## A conducting sphere resting on a dielectric: comments in the margin

**Beside the formula.** A conducting sphere of radius $R$ touches, at one point, a dielectric half-space of relative permittivity $\kappa>1$. The rest of space is vacuum. Its capacitance is

$$C=4\pi\varepsilon_0R\,L(\kappa),\qquad L(\kappa)=\frac{\kappa+1}{\kappa-1}\,\ln\frac{\kappa+1}{2}. \tag{1}$$

SI units are used. The dielectric fills $z<0$, the contact point is the origin, and the centre of the sphere is at $z=R$. The distance from the $z$ axis is $\rho$, and $r$ is the distance from the origin. The abbreviation

$$\beta=\frac{\kappa-1}{\kappa+1},\qquad 1-\beta=\frac{2}{\kappa+1},\qquad 0<\beta<1,$$

turns (1) into $L=-\ln(1-\beta)/\beta$.

**Beside "capacitance".** There is one conductor. Its potential $V$ is measured from zero at infinity, $Q$ is the free charge on it, and $C=Q/V$. The bound charge on the dielectric surface is not part of $Q$.

**Beside "the potential".** Both derivations construct a function $\phi$ with these properties:

- it is harmonic in the vacuum and in the dielectric;
- $\phi$ and $\varepsilon\,\partial_z\phi$ are continuous across $z=0$, with $\varepsilon=\varepsilon_0$ above and $\kappa\varepsilon_0$ below;
- $\phi=V$ on the sphere away from the contact point, and $\phi\to0$ at infinity;
- $\phi$ is bounded.

The contact point, where three regions meet, needs no condition of its own. Let $w$ be the difference of two such functions, with $|w|\le M$. The function $\eta/r$ with $\eta>0$ is harmonic away from the origin and has zero normal derivative on $z=0$, so it meets the interface conditions. Compare $w$ with $\eta/r$ outside a small ball of radius $\delta<\eta/M$ about the origin. On the ball, on the sphere and at infinity $w\le\eta/r$. The maximum principle for piecewise constant permittivity carries this inequality to every point between. Letting $\delta\to0$ and then $\eta\to0$ gives $w\le0$. The same argument for $-w$ gives $w=0$, so the potential is unique.

## First derivation: a chain of image charges

**Beside "the image in the dielectric".** Put a point charge $q$ at height $h$ in the vacuum, with no sphere present. Try the potentials

$$4\pi\varepsilon_0\phi=\frac{q}{|\mathbf x-h\hat z|}+\frac{q'}{|\mathbf x+h\hat z|}\ (z>0),\qquad 4\pi\varepsilon_0\phi=\frac{q''}{|\mathbf x-h\hat z|}\ (z<0).$$

On $z=0$ the distances coincide. Continuity of $\phi$ requires $q+q'=q''$, and continuity of $\varepsilon\,\partial_z\phi$ requires $q-q'=\kappa q''$. Hence

$$q'=-\beta q,\qquad q''=(1-\beta)q. \tag{2}$$

**Beside "the image in the sphere".** A charge $q'$ at distance $D>R$ from the centre of a sphere is cancelled on the surface by a charge $-q'R/D$, placed on the same ray at distance $R^2/D$ from the centre.

**Beside "and so on".** Start with $q_0=4\pi\varepsilon_0RV$ at the centre, which alone gives the sphere the potential $V$. By (2), a charge $q_n$ at height $h_n$ calls for $-\beta q_n$ at height $-h_n$. That charge lies at distance $D=R+h_n$ from the centre and disturbs the sphere. The next charge inside the sphere restores it:

$$q_{n+1}=\beta q_n\frac{R}{R+h_n},\qquad h_{n+1}=R-\frac{R^2}{R+h_n}. \tag{3}$$

The two minus signs, one from the dielectric and one from the sphere, have cancelled. From $h_0=R$ the solution is

$$h_n=\frac{R}{n+1},\qquad q_n=q_0\frac{\beta^n}{n+1}. \tag{4}$$

To check it, insert $h_n$ in (3). Then $R+h_n=R(n+2)/(n+1)$, so $h_{n+1}=R/(n+2)$ and $q_{n+1}=\beta q_n(n+1)/(n+2)$, which continues (4).

**Beside "the images pile up at the contact".** The heights tend to zero, so convergence at the origin has to be shown. A point at height $h_n$ on the axis inside the sphere is at distance $h_n$ from the nearest point of the surface. Every point on or outside the sphere is therefore at least $h_n$ away from $q_n$. Every point with $z\ge0$ is at least $h_n$ away from the charge at $-h_n$. Since

$$\frac{q_n}{4\pi\varepsilon_0h_n}=V\beta^n,$$

the terms of the potential are bounded by a geometric series. The sum converges uniformly, up to and including the contact point, and is bounded.

**Beside "the sphere is an equipotential".** Stop after the pair $q_N$, $-\beta q_N$. On the sphere each $-\beta q_n$ with $n<N$ is cancelled by $q_{n+1}$. What remains is $V$ from $q_0$ and the uncompensated last charge in the dielectric, whose potential is at most $V\beta^{N+1}$ in magnitude. It vanishes as $N\to\infty$. The chain thus gives the unique potential.

**Beside "add the charges".** The sphere borders on vacuum except at one point, so its free charge is $\varepsilon_0$ times the flux of the field leaving it. By Gauss's law that flux counts the images inside the sphere. The images at $-h_n$ are outside and do not enter. Therefore

$$Q=\sum_{n=0}^\infty q_n=4\pi\varepsilon_0RV\sum_{n=0}^\infty\frac{\beta^n}{n+1}
=4\pi\varepsilon_0RV\,\frac{-\ln(1-\beta)}{\beta}, \tag{5}$$

where the last step integrates $\sum_n t^n=1/(1-t)$ from $0$ to $\beta$ and divides by $\beta$. Inserting $\beta$ gives (1).

## Second derivation: inversion about the contact point

**Beside "choose suitable coordinates".** Map each point $\mathbf x$ to

$$\mathbf X=\frac{4R^2}{r^2}\,\mathbf x,\qquad |\mathbf X|=\frac{4R^2}{r}.$$

Points of the sphere obey $r^2=2Rz$, so their images have $Z=4R^2z/r^2=2R$: the sphere becomes a plane. The dielectric surface $z=0$ becomes $Z=0$. The vacuum becomes the slab $0<Z<2R$, the dielectric remains the lower half-space, infinity goes to the origin, and the contact point goes to infinity.

**Beside "the equation keeps its form".** By Kelvin's theorem the function

$$u(\mathbf X)=\frac{2R}{|\mathbf X|}\,\phi(\mathbf x)$$

is harmonic wherever $\phi$ is. The interface conditions also survive. At $z=0$ the $z$ derivative of $r$ vanishes, so a step $dz$ becomes a step $dZ=(4R^2/\rho^2)\,dz$ along the normal, and

$$\partial_z\phi=\left(\frac{2R}{\rho}\right)^3\partial_Zu\qquad(z=0).$$

The factor is the same on both sides. Hence $u$ is continuous at $Z=0$, and $\partial_Zu$ just above equals $\kappa\,\partial_Zu$ just below.

**Beside "the boundary value".** The constant potential of the sphere becomes a varying potential on the plane. With $P$ the distance from the $Z$ axis,

$$u(P,2R)=\frac{2RV}{\sqrt{P^2+4R^2}}=2RV\int_0^\infty e^{-2pR}J_0(pP)\,dp, \tag{6}$$

where the second form is Lipschitz's integral.

**Beside "solve for the amplitudes".** For each $p$, harmonic functions with radial part $J_0(pP)$ vary as $e^{\pm pZ}$. The interface conditions are met by

$$u=2RV\int_0^\infty e^{-2pR}B(p)J_0(pP)\,g(p,Z)\,dp,$$

$$g=e^{pZ}-\beta e^{-pZ}\ (0<Z<2R),\qquad g=(1-\beta)e^{pZ}\ (Z<0).$$

At $Z=0$ both forms of $g$ equal $1-\beta$. The slopes are $p(1+\beta)$ above and $p(1-\beta)$ below, and $1+\beta=\kappa(1-\beta)$. Equation (6) then fixes

$$B(p)=\frac{1}{e^{2pR}-\beta e^{-2pR}}.$$

**Beside "this is the physical solution".** The factor $Bg$ lies between 0 and 1, so $e^{-2pR}$ dominates the integrand, and dominated convergence gives $u\to0$ at infinity. The maximum principle gives $u\ge0$. The function $2RV/|\mathbf X|$ equals $u$ on $Z=2R$, has zero normal derivative on $Z=0$ and exceeds $u$ near the origin. By the same principle $u\le2RV/|\mathbf X|$. For $V>0$ this reads $0\le\phi\le V$, so $\phi$ is bounded, as uniqueness demands.

**Beside "read off the charge".** Infinity lies at $\mathbf X=0$. There

$$u(0)=2RV(1-\beta)\int_0^\infty\frac{e^{-4pR}}{1-\beta e^{-4pR}}\,dp
=\frac V2(1-\beta)\int_0^1\frac{dt}{1-\beta t}
=\frac V2(1-\beta)L,$$

with $t=e^{-4pR}$ and $dp=-dt/(4Rt)$. Near the origin $u$ has bounded gradients on each side, so $u=u(0)+O(|\mathbf X|)$ and

$$\phi=\frac{|\mathbf X|}{2R}\,u=\frac{2R\,u(0)}{r}+O(r^{-2}).$$

The radial field at large $r$ is $2Ru(0)/r^2$ to leading order in both media. The displacement flux through a large sphere is $2\pi\varepsilon_0\cdot2Ru(0)$ above and $\kappa$ times as much below. The dielectric holds no free charge, so the total is the charge of the conductor:

$$Q=4\pi\varepsilon_0R(1+\kappa)\,u(0)=4\pi\varepsilon_0RV\,L,$$

because $(1+\kappa)(1-\beta)=2$. This is (1) again.

**Beside "charge seen from afar".** The same lines give $\phi\to2Q/[4\pi\varepsilon_0(\kappa+1)r]$. Whoever reads the charge from $4\pi\varepsilon_0r\phi$ obtains $2Q/(\kappa+1)$, which is the free charge together with the bound charge.

## What each route assumes

**Common to both.** The field is static. The dielectric is linear, isotropic, homogeneous, free of space charge and fills the half-space. The conductor is a perfect sphere with no shank and no other conductor near it. The permittivity ratio is finite and greater than 1.

**The image route** uses the image laws of a plane interface and of a sphere, and the convergence secured by $\beta<1$. It finds $Q$ from the flux at the sphere. It does not need contact: the same steps work with a gap, as shown below.

**The inversion route** uses Kelvin's theorem, Lipschitz's integral and the maximum principle. It finds $Q$ from the flux at infinity. It needs contact, because the centre of inversion must lie on both surfaces for both to become planes. It uses no image charge and no recursion.

## Comments on the use of the result

**Beside "the limit of zero gap".** Lift the sphere by $s$, so that its centre is at $H=R+s=R\cosh\alpha$. In (3), $H+h_n$ replaces $R+h_n$, and $H$ replaces the first $R$ in $h_{n+1}$. With $m=n+1$ the solution is

$$h_n=R\sinh\alpha\,\coth m\alpha,\qquad q_n=q_0\beta^{m-1}\frac{\sinh\alpha}{\sinh m\alpha},$$

since $H+h_n=R\sinh[(m+1)\alpha]/\sinh m\alpha$ by the addition theorem. Thus

$$C(s)=4\pi\varepsilon_0R\sum_{m=1}^\infty\beta^{m-1}\frac{\sinh\alpha}{\sinh m\alpha}. \tag{7}$$

Each ratio is at most $1/m$ and tends to $1/m$ as $\alpha\to0$. Dominated convergence gives $C(s)\to C(0)$, the value (1). As $s\to\infty$ the terms with $m\ge2$ vanish, and $C\to4\pi\varepsilon_0R$.

**Beside "finite".** As $\kappa\to\infty$, $L-\ln[(\kappa+1)/2]=\frac{2}{\kappa-1}\ln\frac{\kappa+1}{2}\to0$, so the contact capacitance grows without bound, as a logarithm. As $\kappa\to1$, $L\to1$ and the isolated sphere returns.

The contact capacitance climbs slowly from the value of the isolated sphere and approaches the logarithm $\ln[(\kappa+1)/2]$ from above. The figure shows $C/(4\pi\varepsilon_0R)=L$ against $\kappa$ at zero gap, together with that logarithm; in these units the curves hold for every radius $R$.

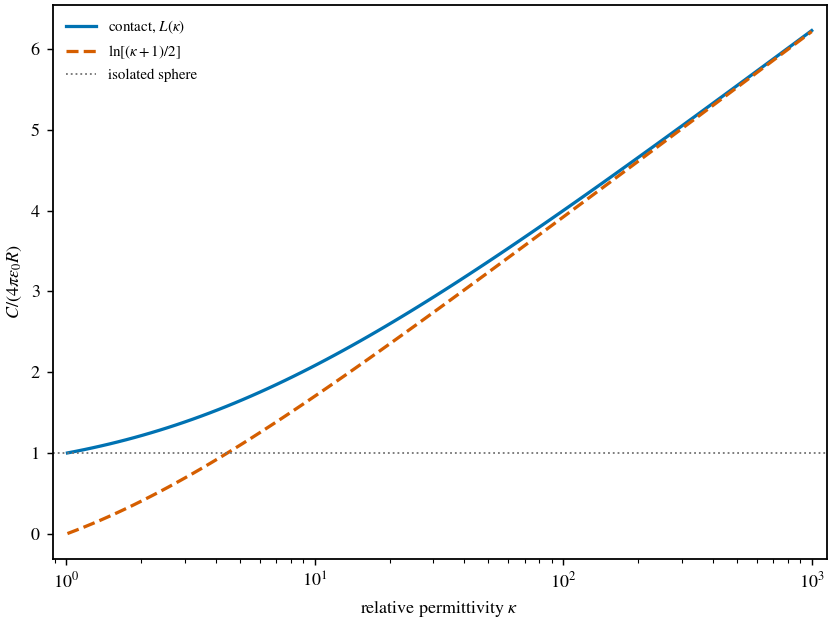

**Beside "just touching".** How fast does $C$ fall when contact is lost? From $\coth x-1/x=\sum_{k\ge1}2x/(x^2+\pi^2k^2)\le x/3$, integrated from $\alpha$ to $m\alpha$,

$$\frac{m\sinh\alpha}{\sinh m\alpha}\ge e^{-(m^2-1)\alpha^2/6}\ge1-\frac{(m^2-1)\alpha^2}{6}.$$

Also $\alpha^2\le2(\cosh\alpha-1)=2s/R$. Summing with $\sum m\beta^{m-1}=(1-\beta)^{-2}$ gives

$$C(0)-C(s)\le\frac{4\pi\varepsilon_0s}{3}\left[\frac{(\kappa+1)^2}{4}-L\right]. \tag{8}$$

As $s\to0$ both inequalities become equalities to first order in $s$, so the right side is the tangent at contact. The slope grows as $\kappa^2$ while $C(0)$ grows as $\ln\kappa$.

**Beside "the field at the contact".** The bound on distances used above makes the field series converge too, with terms at most $(n+1)\beta^nV/R$ for each image. At the origin the field in the dielectric has magnitude

$$E=(1-\beta)\frac VR\sum_{n=0}^\infty(n+1)\beta^n=\frac{\kappa+1}{2}\,\frac VR,$$

and in the vacuum beside the contact it is $\kappa$ times larger. The charge density on the sphere is finite there.

**Beside "a metal probe on an oxide".** Take a model probe with an assumed radius of 100 nm on a model high-permittivity oxide with an assumed $\kappa$ of 300. Then:

| Position of the model sphere | $C/(4\pi\varepsilon_0R)$ | $C$ (F) |
|---|---|---|
| far away | 1 | 1.11 × 10⁻¹⁷ |
| gap of 0.1 nm | 4.08 | 4.54 × 10⁻¹⁷ |
| contact | 5.05 | 5.62 × 10⁻¹⁷ |

By (8), a gap below 6.69 × 10⁻⁴ nm keeps the loss of capacitance under 1 percent in this model.

**Beside "calibrates the probe".** Suppose a quasi-static probe reads $C$ plus a stray capacitance that is the same in contact and far away. The difference $\Delta C$ of the two readings is free of the stray part, and

$$R=\frac{\Delta C}{4\pi\varepsilon_0\,(L-1)}.$$

If the model sphere stops at the gap of 0.1 nm and contact is assumed, this formula returns 76.2 nm instead of 100 nm. Besides the model's assumptions and the value of $\kappa$, the calibration therefore needs constant stray capacitance and true contact.